A ferroelectric layer 1 meets a paraelectric layer 2 at $z=0$. In this Landau model, the polarization $P$ lies in the layer plane, both layers are thick, and the interface has no energy of its own. The gradient stiffness $g$ sets the energy cost $gP'^2/2$ of a slope $P'=dP/dz$. The stiffness ratios are chosen for illustration.

**1. How does panel (a) turn two separate layers into one profile?**

Guess the interface value $P(0)$. Each layer, required to reach its own bulk state far away, then has a definite flux $|gP'|$ at the interface. The black curve falls and each layer 2 curve rises, so there is one crossing per stiffness. Its horizontal position is the $P(0)$ at which the matching profile in panel (c) passes $z=0$. Panels (b) and (d) repeat the procedure with equal slopes instead.

**2. You want to test whether a code matches flux or slope. Which of the three stiffness settings is useless?**

Look for the profile that is identical in (c) and (d). With that setting, flux and slope differ only by a common factor, so both rules select the same $P(0)$. The test needs unequal stiffnesses; different Landau coefficients alone are not enough.

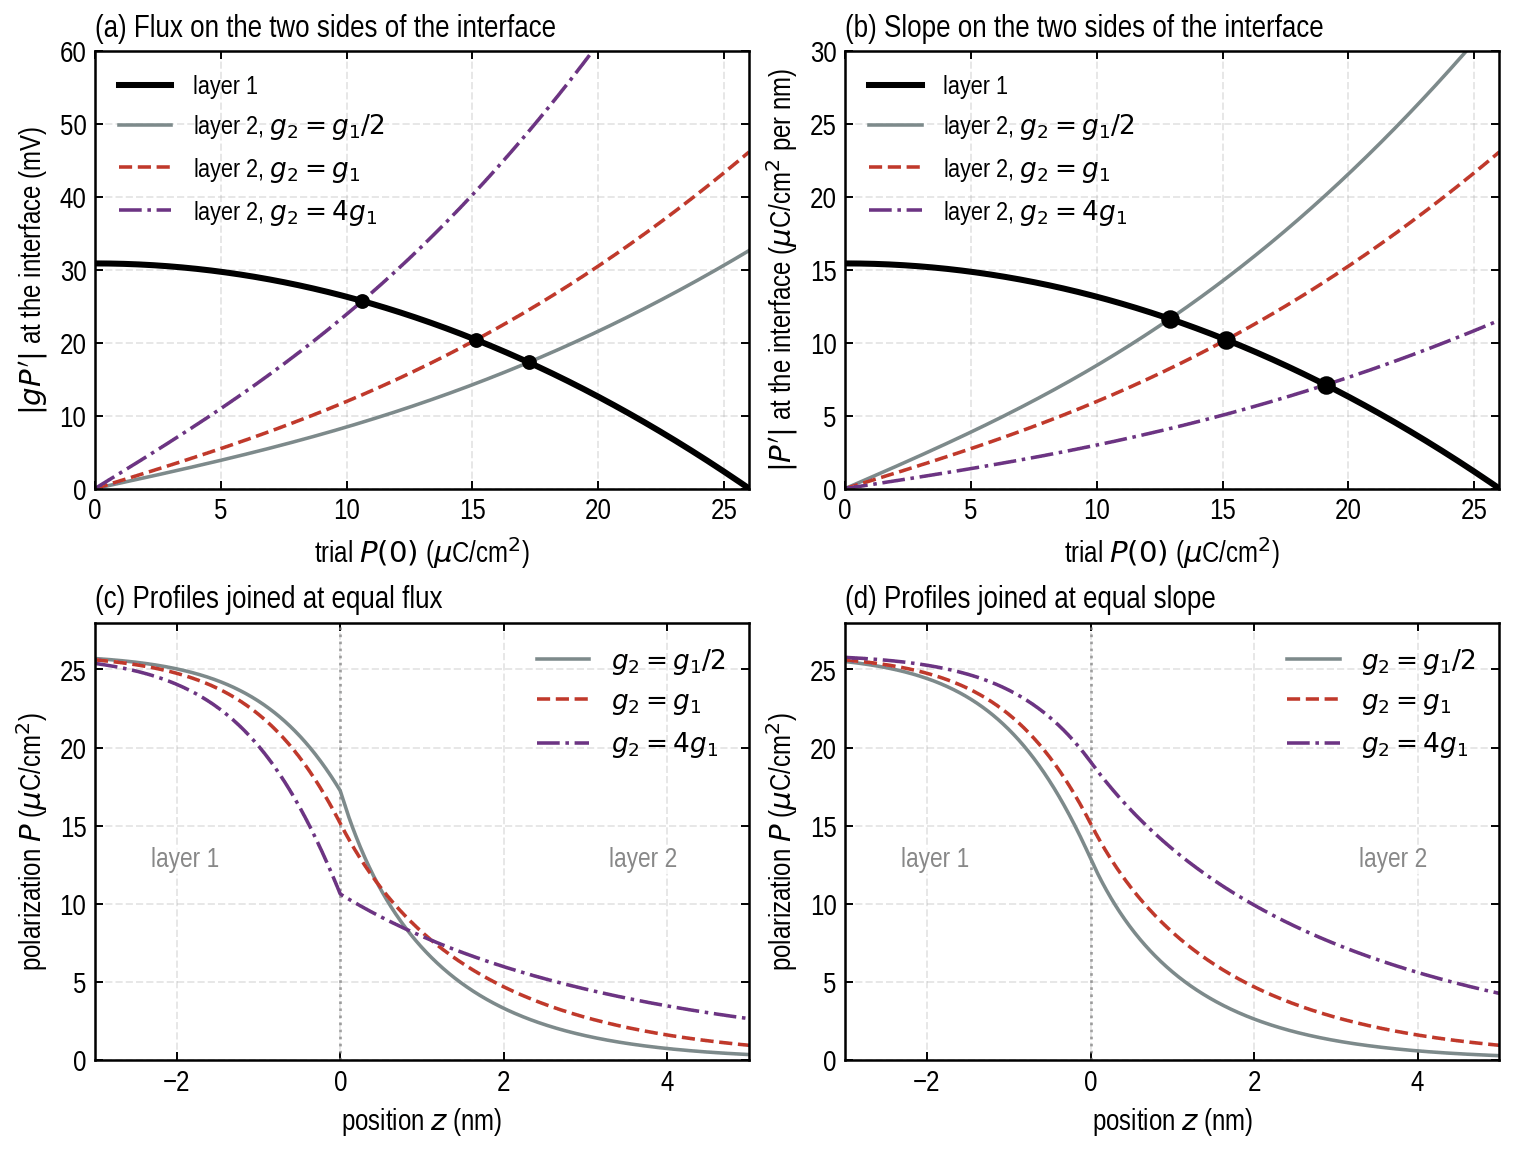

**3. Going from grey to purple raises $g_2$ eightfold. Why do the crossings move in opposite directions in (a) and (b)?**

Within layer 2, $g_2P'^2/2$ equals the Landau energy density at the local $P$, which doesn't depend on $g_2$. At fixed $P(0)$, therefore,

$$|P'|\propto \frac{1}{\sqrt{g_2}},\qquad |g_2P'|\propto\sqrt{g_2}.$$

The flux curve rises by $\sqrt8\approx2.8$, while the slope curve drops by the same factor. Check this at $P(0)=15$ µC/cm² in both panels. The black curve stays put, so the choice of rule decides even the direction in which $P(0)$ responds to stiffness.

**4. Which rule gives the lower energy, and what does the other one cost for $g_2=4g_1$?**

Panel (a) can be read as an energy diagram. For the best profile at a given $P(0)$, layer 2 costs the area under its curve from 0 to $P(0)$; layer 1 costs the area under the black curve from $P(0)$ to 26 µC/cm². Moving right of the crossing adds more area than it removes, and moving left does the same. The flux crossing is the minimum.

Now carry the purple crossing of (b), near 19 µC/cm², over to (a). There the purple curve is at about 57 mV and the black one at about 14 mV, a gap of 43 mV. The two purple crossings lie about 8.5 µC/cm² apart. Treating the region between the curves as a triangle gives

$$\tfrac12(8.5\times10^{-2}\,\text{C/m}^2)(43\times10^{-3}\,\text{V})\approx1.8\ \text{mJ/m}^2.$$

This slightly overestimates the excess energy, because the gap widens faster towards the right.